\section*{Lateral-diffusion transfer function of a front-illuminated array}

\subsection*{Problem}

Light of vacuum wavelength 800 nm falls normally on the front surface $z=0$ of a model silicon array at 300 K. Its intensity varies sinusoidally along $x$ and is uniform along $y$. The data are:
\begin{itemize}
\item depletion layer from $z=0$ to $z=W$, with $W=$ 3 $\mu$m;
\item below it a uniformly doped, field-free p-type base, treated as infinitely thick, with electron diffusion length $L=$ 15 $\mu$m;
\item pixel pitch $p=$ 10 $\mu$m, with pixels that fill the whole pitch;
\item absorption coefficient $a=$ 800 cm$^{-1}$, an assumed parameter of the model.
\end{itemize}

Each absorbed photon creates one electron--hole pair. Electrons created in the depletion layer drift straight along $z$ and are all collected. The plane $z=W$ takes up every electron that diffuses to it. The electron diffusivity $D$ and lifetime $\tau$ are constants, and the light pattern keeps its shape with depth.

(a) Derive the diffusion modulation transfer function (MTF) at angular spatial frequency $k$. (b) Evaluate it at the Nyquist frequency of the array. (c) Include the pixel aperture, and find how much signal a pixel centred on a dark stripe gives relative to one centred on a bright stripe when the light is fully modulated. (d) Find the depletion width that would raise the diffusion MTF at the Nyquist frequency to 0.8.

\subsection*{Solution, in office hours}

\textbf{Student:} Before we discuss blur, can this light create pairs in silicon at all?

\textbf{Lecturer:} Compare energies. The photon carries $hc/\lambda=$ 1.55 eV, and the compiled fundamental gap is 1.12 eV at 300 K (Wing 2021). The photon energy is larger, so energy conservation permits a pair. The comparison does not give the absorption depth, which is why $a$ enters as an assumed parameter. Our numerical results therefore belong to the model.

\textbf{Student:} Fine. What is the source term?

\textbf{Lecturer:} Let $\Phi$ be the mean photon flux density just inside the surface, in cm$^{-2}$\,s$^{-1}$, and let $m$ be the modulation of the light, $0<m\le1$. The generation rate per volume is
\begin{equation}
G(x,z)=a\Phi e^{-az}\left(1+m\cos kx\right).
\label{eq:source}
\end{equation}
In the base, the photogenerated electron density $n$ obeys the steady-state diffusion equation
\begin{equation}
D\left(\frac{\partial^2 n}{\partial x^2}+\frac{\partial^2 n}{\partial z^2}\right)-\frac{n}{\tau}+G=0,\qquad z>W,
\label{eq:diffusion}
\end{equation}
with $n=0$ at $z=W$ and $n\to0$ deep in the base.

\textbf{Student:} You will now treat the mean and the ripple separately. Electrons from bright and dark stripes mix, so what allows that?

\textbf{Lecturer:} Linearity does. Equation (\ref{eq:diffusion}) and its boundary conditions are linear in $n$ and $G$, so we can write $n=n_0(z)+m\,n_k(z)\cos kx$. The mixing sits in the second $x$-derivative, which turns $\cos kx$ into $-k^2\cos kx$. With $L^2=D\tau$, the amplitude obeys
\begin{equation}
\frac{d^2n_k}{dz^2}-\frac{n_k}{L_k^2}=-\frac{a\Phi}{D}e^{-az},\qquad
\frac{1}{L_k^2}=\frac{1}{L^2}+k^2.
\label{eq:amplitude}
\end{equation}
The mean $n_0$ is the case $k=0$, for which $L_k=L$. Lateral diffusion thus acts on the ripple like extra recombination: it shortens the effective diffusion length from $L$ to $L_k$.

\textbf{Student:} Then we solve for $n_k$ and differentiate.

\textbf{Lecturer:} We need the flux into the depletion layer, and we can get it without the full density. Since $z$ points down, the upward electron flux at the edge has amplitude $D\,n_k'(W)$. Multiply equation (\ref{eq:amplitude}) by $u(z)=e^{-(z-W)/L_k}$, which satisfies $u''=u/L_k^2$, and integrate by parts twice:
\begin{equation}
\int_W^\infty u\left(n_k''-\frac{n_k}{L_k^2}\right)dz
=\Big[u\,n_k'-u'\,n_k\Big]_W^\infty=-n_k'(W).
\label{eq:parts}
\end{equation}
The upper limit contributes nothing because $u$, $u'$, $n_k$ and $n_k'$ vanish there. At the lower limit $u=1$ and $n_k=0$. Hence
\begin{equation}
D\,n_k'(W)=a\Phi\int_W^\infty e^{-az}e^{-(z-W)/L_k}\,dz
=\Phi e^{-aW}\frac{aL_k}{1+aL_k}.
\label{eq:flux}
\end{equation}

\textbf{Student:} I don't trust that shortcut. I solved the equation directly and got
\begin{equation}
n_k(z)=\frac{a\Phi L_k^2\,e^{-aW}}{D\left(a^2L_k^2-1\right)}
\left[e^{-(z-W)/L_k}-e^{-a(z-W)}\right].
\label{eq:density}
\end{equation}
That blows up at $aL_k=1$. Your flux does not.

\textbf{Lecturer:} Your density is right, but it does not blow up. At $aL_k=1$ the bracket vanishes together with the denominator, and the limit is $n_k=\Phi(z-W)e^{-az}/(2D)$. Its slope at the edge gives a flux $\Phi e^{-aW}/2$. Equation (\ref{eq:flux}) gives the same, because $aL_k/(1+aL_k)=1/2$ there. Away from that point, differentiating your density at $z=W$ produces a factor $aL_k-1$, which cancels against $a^2L_k^2-1$ and again leaves equation (\ref{eq:flux}).

\textbf{Student:} And the light absorbed in the depletion layer?

\textbf{Lecturer:} It contributes $\Phi(1-e^{-aW})$ to the mean, and the same amplitude to the ripple apart from the factor $m$, because those electrons move straight along $z$. Add this to equation (\ref{eq:flux}) and divide by $\Phi$:
\begin{equation}
\eta_k=1-e^{-aW}+e^{-aW}\frac{aL_k}{1+aL_k}
=1-\frac{e^{-aW}}{1+aL_k}.
\label{eq:eta}
\end{equation}
The collected electron flux density is $\Phi(\eta_0+m\,\eta_k\cos kx)$. Its modulation is $m\,\eta_k/\eta_0$, while that of the light is $m$. The diffusion MTF is the ratio of the two:
\begin{equation}
M(k)=\frac{\eta_k}{\eta_0}
=\frac{1-\dfrac{e^{-aW}}{1+aL_k}}{1-\dfrac{e^{-aW}}{1+aL}}.
\label{eq:mtf}
\end{equation}
Both $\Phi$ and $D$ have cancelled. That answers part (a).

\textbf{Student:} For part (b), the Nyquist frequency is $1/(2p)=$ 50 cycles per mm. I put that in for $k$ and got $M=$ 0.932. Hardly any blur.

\textbf{Lecturer:} You inserted cycles per length where the formula wants radians per length. The source contains $\cos kx$, so one period is $2\pi/k$. At the Nyquist frequency one period spans two pixels, and
\begin{equation}
k=\frac{2\pi}{2p}=\frac{\pi}{p}=0.314\ \mu\mathrm{m}^{-1}.
\label{eq:nyquist}
\end{equation}
The effective diffusion length of the ripple is then
\begin{equation}
L_k=\frac{L}{\sqrt{1+k^2L^2}}=3.11\ \mu\mathrm{m}.
\label{eq:lk}
\end{equation}
Convert the absorption coefficient to $a=$ 0.0800 $\mu$m$^{-1}$, so that the products are pure numbers: $aW=$ 0.240, $aL=$ 1.20 and $aL_k=$ 0.249. With $e^{-aW}=$ 0.787,
\begin{equation}
\eta_0=0.642,\qquad \eta_k=0.370,\qquad M=\frac{\eta_k}{\eta_0}=0.576.
\label{eq:numbers}
\end{equation}

\textbf{Student:} So finer stripes would drive the contrast to zero?

\textbf{Lecturer:} Not through diffusion in this model. As $k\to\infty$, $L_k\to0$, and $M$ tends to $(1-e^{-aW})/\eta_0=$ 0.332. This floor comes from electrons born in the depletion layer, which do not spread sideways.

\textbf{Student:} I still object to the short lifetime. It throws electrons away. Surely doubling $L$ would improve the image.

\textbf{Lecturer:} Test it. With $2L$ in place of $L$ and everything else unchanged, $\eta_0$ rises from 0.642 to 0.769, while $\eta_k$ goes from 0.3702 to 0.3723. Their ratio falls from 0.576 to 0.484. The longer diffusion length collects more electrons, but it raises the mean by a larger factor than the ripple. Equation (\ref{eq:eta}) supports half of your objection: $\eta_k$ grows with $L_k$, and $L_k$ grows with $L$, so a shorter lifetime does reduce the modulated signal itself. Here it raises the contrast by removing proportionally more of the mean.

The curve of $M(k)$ lies lower for a longer diffusion length at every $k>0$ shown, not only at the Nyquist frequency, which the vertical line marks. The three curves are equation (\ref{eq:mtf}) for half, once and twice our $L=$ 15 $\mu$m, with $W=$ 3 $\mu$m and $a=$ 800 cm$^{-1}$ held fixed.

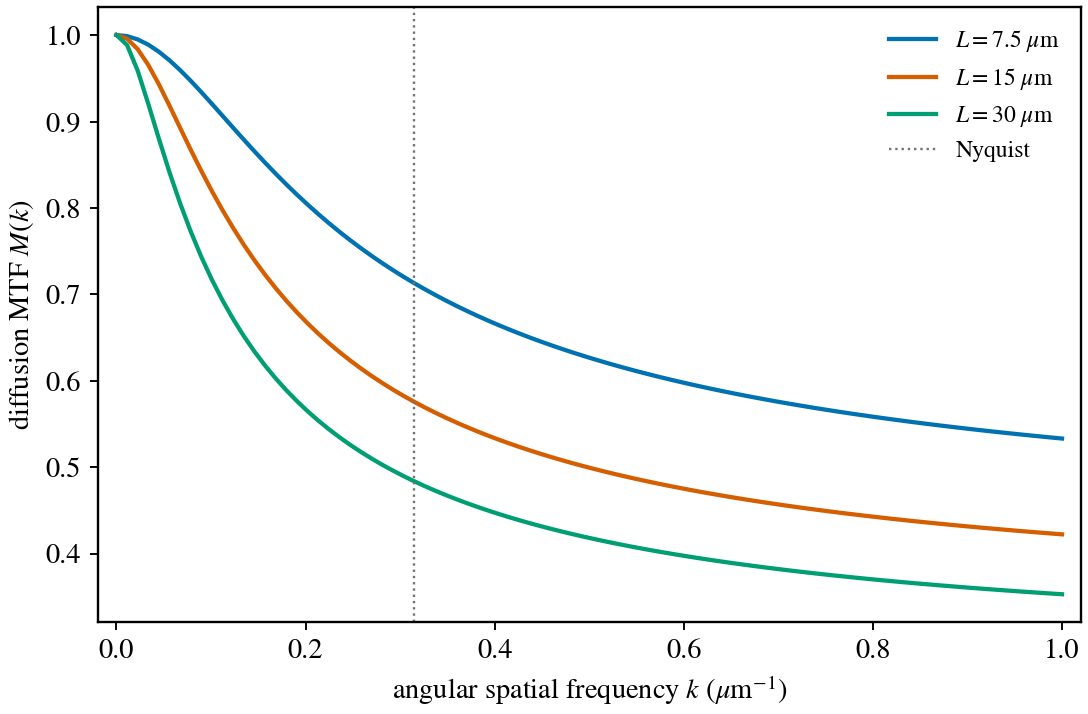

\textbf{Student:} A pixel doesn't report the flux density at a point, though. Is 0.576 what I would read from the array?

\textbf{Lecturer:} No, and that is part (c). A pixel centred at $x_0$ averages the collected flux over its width:
\begin{equation}
\frac{1}{p}\int_{x_0-p/2}^{x_0+p/2}\cos kx\,dx
=\cos(kx_0)\,\frac{\sin(kp/2)}{kp/2}.
\label{eq:aperture}
\end{equation}
At $k=\pi/p$ the aperture factor is $2/\pi$. If the pixel centres lie on the crests and troughs of the light, $\cos kx_0=\pm1$, and the contrast between neighbouring pixels for $m=1$ is
\begin{equation}
C=\frac{2}{\pi}M=0.367.
\label{eq:contrast}
\end{equation}

\textbf{Student:} Give me that as cross-talk. What does the dark pixel read?

\textbf{Lecturer:} The two signals are proportional to $1-C$ and $1+C$, so
\begin{equation}
\frac{S_{\mathrm{dark}}}{S_{\mathrm{bright}}}=\frac{1-C}{1+C}=0.463.
\label{eq:ratio}
\end{equation}
With $M=1$ the same ratio would be 0.222, because the light, proportional to $1+\cos kx$, vanishes only at the centre of the dark stripe, and the pixel averages over the whole stripe. The increase from 0.222 to 0.463 is the effect of lateral diffusion.

\textbf{Student:} Then for part (d) I widen the depletion layer. But $W$ appears in the numerator and in the denominator. How do you know that widening helps?

\textbf{Lecturer:} Write $r_k=1/(1+aL_k)$, $r_0=1/(1+aL)$ and $E=e^{-aW}$. Then $M=(1-Er_k)/(1-Er_0)$, and
\begin{equation}
\frac{dM}{dE}=-\frac{r_k-r_0}{(1-Er_0)^2}.
\label{eq:slope}
\end{equation}
For $k>0$ we have $L_k<L$, hence $r_k>r_0$, and the derivative is negative. A larger $W$ lowers $E$ and so raises $M$. Solving for $E$ at the target value $M_t=$ 0.8 gives
\begin{equation}
W_t=\frac{1}{a}\ln\frac{r_k-M_t r_0}{1-M_t}.
\label{eq:target}
\end{equation}
With $r_k=$ 0.801 and $r_0=$ 0.455,
\begin{equation}
W_t=\frac{0.781}{0.0800\ \mu\mathrm{m}^{-1}}
=9.77\ \mu\mathrm{m},
\label{eq:targetnumber}
\end{equation}
where the numerator is the value of the logarithm.

\textbf{Student:} Let me check. At that width I find $\eta_k=$ 0.634 and $\eta_0=$ 0.792. Their ratio is 0.800, as required. And the mean signal has gone up as well.

\textbf{Lecturer:} It has, because $\eta_0=1-Er_0$ also grows when $E$ falls. Compare the two remedies: shortening $L$ buys contrast by losing electrons, while widening $W$ gains contrast and electrons together. The answers for the model array are:
\begin{itemize}
\item (a) equation (\ref{eq:mtf}), with $L_k$ from equation (\ref{eq:amplitude});
\item (b) a diffusion MTF of 0.576 at the Nyquist frequency;
\item (c) a pixel contrast of 0.367, and a dark-to-bright signal ratio of 0.463;
\item (d) a depletion width of 9.77 $\mu$m for a diffusion MTF of 0.8.
\end{itemize}